\section*{Surface ordering without the zero-field assumption}

Let layers $n=1,2,\dots$ of a semi-infinite crystal carry variables $s=\pm1$ with layer averages $m_n$. Each site has $z_l$ neighbours in its own layer and $z_v$ in each adjacent layer. A bond contributes $-Jss'$ with $J>0$, raised in strength to $J(1+D)$ for bonds within layer 1. A surface field adds $-h_1s$ for each site of layer 1. In layerwise mean field,
\begin{equation}
m_1=\tanh\frac{Jz_l(1+D)m_1+Jz_vm_2+h_1}{kT},
\end{equation}
and for $n\ge2$
\begin{equation}
m_n=\tanh\frac{Jz_lm_n+Jz_v(m_{n-1}+m_{n+1})}{kT}.
\end{equation}

\subsection*{Where the assumption enters}

Linearise for small $m_n$ above the bulk transition, $kT_b=J(z_l+2z_v)$. The solution that decays into the bulk is $m_n=m_1\lambda^{n-1}$ with $0<\lambda<1$ and
\begin{equation}
\frac{kT}{J}=z_l+z_v\left(\lambda+\frac1\lambda\right).
\end{equation}
Subtracting the surface equation leaves
\begin{equation}
J\left(\frac{z_v}{\lambda}-z_lD\right)m_1=h_1 .
\end{equation}
Setting $h_1=0$ makes this homogeneous. A non-zero $m_1$ then requires $\lambda=\lambda_s=z_v/(z_lD)$, and $\lambda_s<1$ requires $z_lD>z_v$. The surface transition lies at
\begin{equation}
\frac{kT_s}{J}=z_l+z_lD+\frac{z_v^2}{z_lD},
\qquad
k(T_s-T_b)=J\,\frac{(z_lD-z_v)^2}{z_lD}.
\end{equation}
For simple cubic (100), $z_l=4$ and $z_v=1$ give the special point $D_c=1/4$ and $kT_s/J=4+4D+1/(4D)$.

\subsection*{First correction}

With $h_1\neq0$ the state $m_n=0$ no longer solves the surface equation. To first order in $h_1$, above $T_b$ and above $T_s$ where it exists,
\begin{equation}
m_1=\frac{h_1}{J\,(z_v/\lambda-z_lD)} .
\end{equation}
This diverges as $T\to T_s$ from above, so the linearisation requires a distance from $T_s$ at which $|m_1|\ll1$.

\subsection*{Size for an Fe--Al(100) model}

Model the alloy as an equiatomic body-centred cubic crystal with A for Al, B for Fe, and nearest-neighbour bond energies $V_{AA}$, $V_{BB}$, $V_{AB}$ that are the same at the surface as in the bulk. With $\sigma=+1$ for A and $-1$ for B, a bond has energy
\begin{equation}
V=\text{const}+\frac{V_{AA}-V_{BB}}4(\sigma+\sigma')+J\sigma\sigma',
\end{equation}
where $J=(V_{AA}+V_{BB}-2V_{AB})/4$ is taken positive. The chemical potential cancels the linear term of the eight bulk bonds. A surface site lacks four bonds, which leaves $-(V_{AA}-V_{BB})\sigma$. The alternating variable $s=(-1)^{n-1}\sigma$ turns $J\sigma\sigma'$ into $-Jss'$, so segregation acts as an ordering field $h_1=V_{AA}-V_{BB}$.

Here $z_l=0$ and $z_v=4$. No $D$ satisfies $z_lD>z_v$, and the field alone orders the surface above $T_b=8J/k$:
\begin{equation}
m_1=\frac{h_1}{4J}\,\lambda,\qquad
\lambda=\frac{T}{T_b}-\sqrt{\frac{T^2}{T_b^2}-1}.
\end{equation}

Take assumed values $J=12$ meV and $h_1=6$ meV, so that $T_b=1110$ K. At $T=1.1\,T_b$, $\lambda=0.642$ and $m_1=0.0802$, where the zero-field theory gives zero. The A fraction is $(1+m_1)/2=0.540$ in layer 1 and $(1-\lambda m_1)/2=0.474$ in layer 2. Keeping the full $\tanh$ in the first eight layers, with linear decay below, gives $m_1=0.0799$, which is 0.36 per cent below the first-order result.

The first-order result $m_1=h_1\lambda/(4J)$ is plotted against $T/T_b$ above the bulk transition, with $J=12$ meV held fixed, for $h_1=6$ meV, half that field and zero field. With a field, $m_1$ falls most steeply near $T_b$ and then levels off without reaching zero in the range shown, whereas the zero-field line stays at zero throughout.

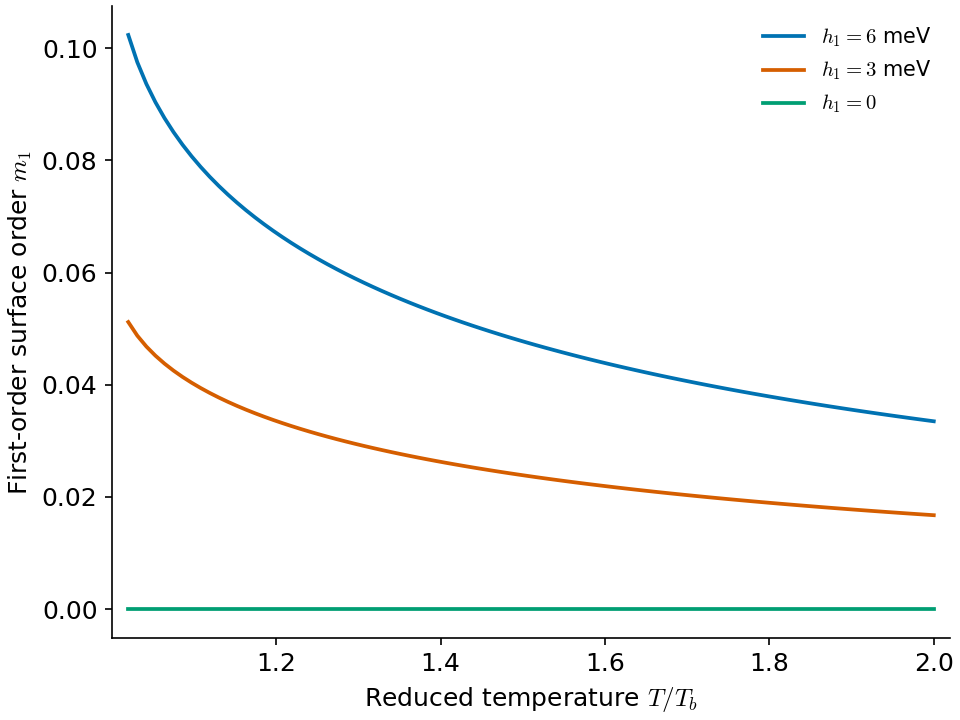

